# Three causes of a threshold shift, and a thickness test

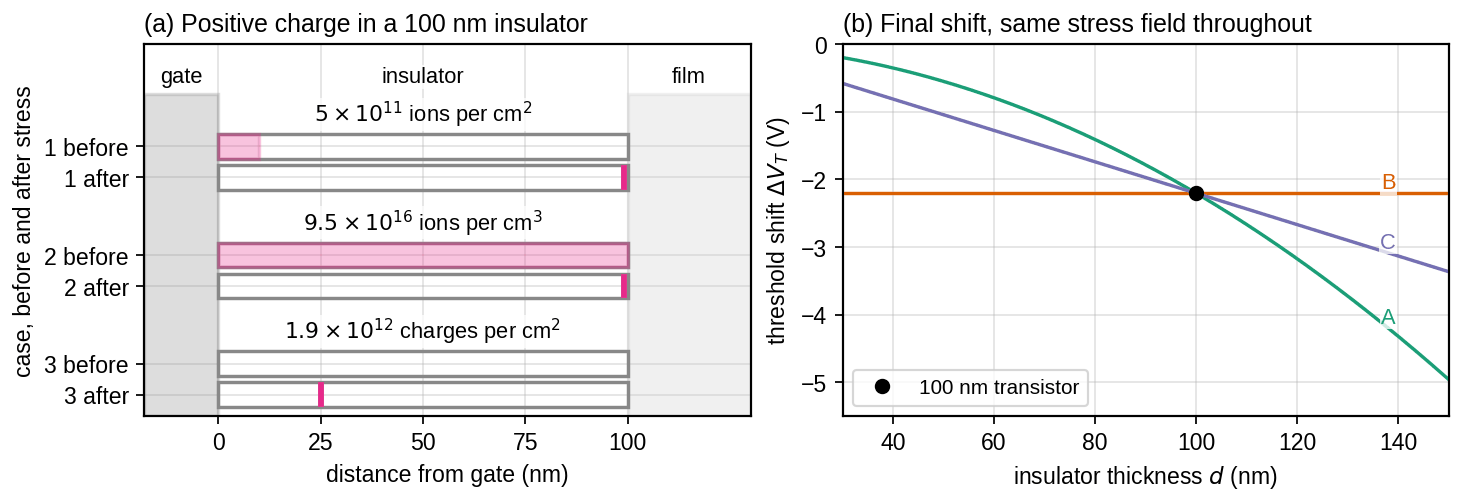

**The figure as a whole.** Two panels stand side by side. The left one shows where positive charge sits in a transistor's insulator before and after a positive gate voltage is held. The right one shows how far the threshold voltage has moved at the end, for insulators of different thickness. The values are calculated from electrostatics for silicon dioxide under an n-type semiconductor film.

**Panel (a).** The horizontal axis is the distance from the gate in nanometres. A dark grey block on the left is the gate, and a lighter block beginning at 100 nm is the film. Between them lie six long horizontal bars, in three pairs. Each bar is the insulator, and each pair shows one case before and after stress. Pale pink marks spread-out charge; a narrow strip of deep pink marks charge gathered in a thin sheet.

- **Case 1**, $5\times10^{11}$ ions per cm²: pale pink fills only the 10 nm next to the gate. Afterwards there is a strip at the film end.
- **Case 2**, $9.5\times10^{16}$ ions per cm³: pale pink fills the whole bar. Afterwards there is a strip at the film end, drawn exactly as in case 1.
- **Case 3**, $1.9\times10^{12}$ charges per cm²: the bar is empty at first. Afterwards a strip stands a quarter of the way across, at 25 nm. This charge has come in from the gate.

**Panel (b).** The horizontal axis is the insulator thickness $d$, from 30 to 150 nm. The vertical axis is the threshold shift $\Delta V_T$, with zero at the top and negative values below. Orange line B is level. Violet line C slopes down and is straight. Teal curve A also goes down, gently at first and then ever more steeply. All three meet at a black dot at 100 nm, near −2.2 V. To the left of the dot, A is the highest and B the lowest; to the right, that order is reversed. C stays in the middle.

## What it means

Positive charge beside the gate is balanced almost entirely by charge in the gate, so the film hardly notices it. Beside the film, the same charge helps to attract electrons there, and less gate voltage is needed. What counts is therefore charge per area times the distance moved away from the gate:

$$\Delta V_T=-\frac{qN\,\Delta x}{\varepsilon}$$

Here $q$ is the elementary charge, $N$ the number of charges per area, $\Delta x$ their mean displacement and $\varepsilon$ the insulator's permittivity. Charge that enters from the gate counts as starting at zero.

For the bars in panel (a), the products $N\,\Delta x$ are:

- Case 1: the mean position moves from 5 nm to 100 nm, so $5\times10^{11}\times95=4.75\times10^{13}$.
- Case 2: a 100 nm layer holds $9.5\times10^{11}$ ions per cm², and their mean position moves from the middle to the film, so $9.5\times10^{11}\times50=4.75\times10^{13}$.
- Case 3: $1.9\times10^{12}\times25=4.75\times10^{13}$.

All are in nm per cm². The amounts of charge were chosen to make them equal, which is why one dot serves all three cases. A single 100 nm transistor can't identify the cause from its final shift.

Thickness separates them. In case 1 the number of ions is fixed and only the path grows, which gives the straight line C. In case 2 a thicker insulator holds more ions *and* gives them a longer mean path. Two factors of $d$ make a square: curve A. In case 3 neither the amount nor the distance from the gate changes, which gives B.

## A measurement to separate cases 1 and 2

Suppose you suspect mobile ions, but don't know whether they began near the gate or throughout the insulator.

1. **Make two sets of transistors**, with insulators of 60 and 120 nm and otherwise the same processing. The ions per area (case 1) or per volume (case 2) must be the same in both sets.
2. **Apply equal fields, not equal voltages.** At 2 MV/cm this means 12 V and 24 V across the insulators.
3. **Wait for the final shift.** Ions in the thicker insulator have further to go, so continue each stress until the threshold stops changing. Stopping both at the same early time could spoil the comparison.
4. **Divide the shift at 120 nm by the shift at 60 nm.** The unknown ion density cancels.

Case 1 predicts $(120-5)/(60-5)\approx2.1$. Case 2 predicts $2^2=4$. Curve A stands near −0.8 V at 60 nm; follow it to 120 nm to test the factor of four, then do the same for C.

Would the measurement be sharp enough? Let each shift be wrong by 0.1 V in the least helpful direction. Case 2 could then give a ratio as low as $3.1/0.9\approx3.4$, while case 1 could reach only about 2.3. The two remain apart.

A ratio near 4 would point to ions spread through the volume, and cleaning the gate surface alone would not remove them. A ratio near 2 would point to a thin starting layer at one face. That face need not be the gate: negative ions that start beside the film and drift to the gate give the same straight line. Both readings assume that the film itself is unchanged by the stress and that little other charge is trapped.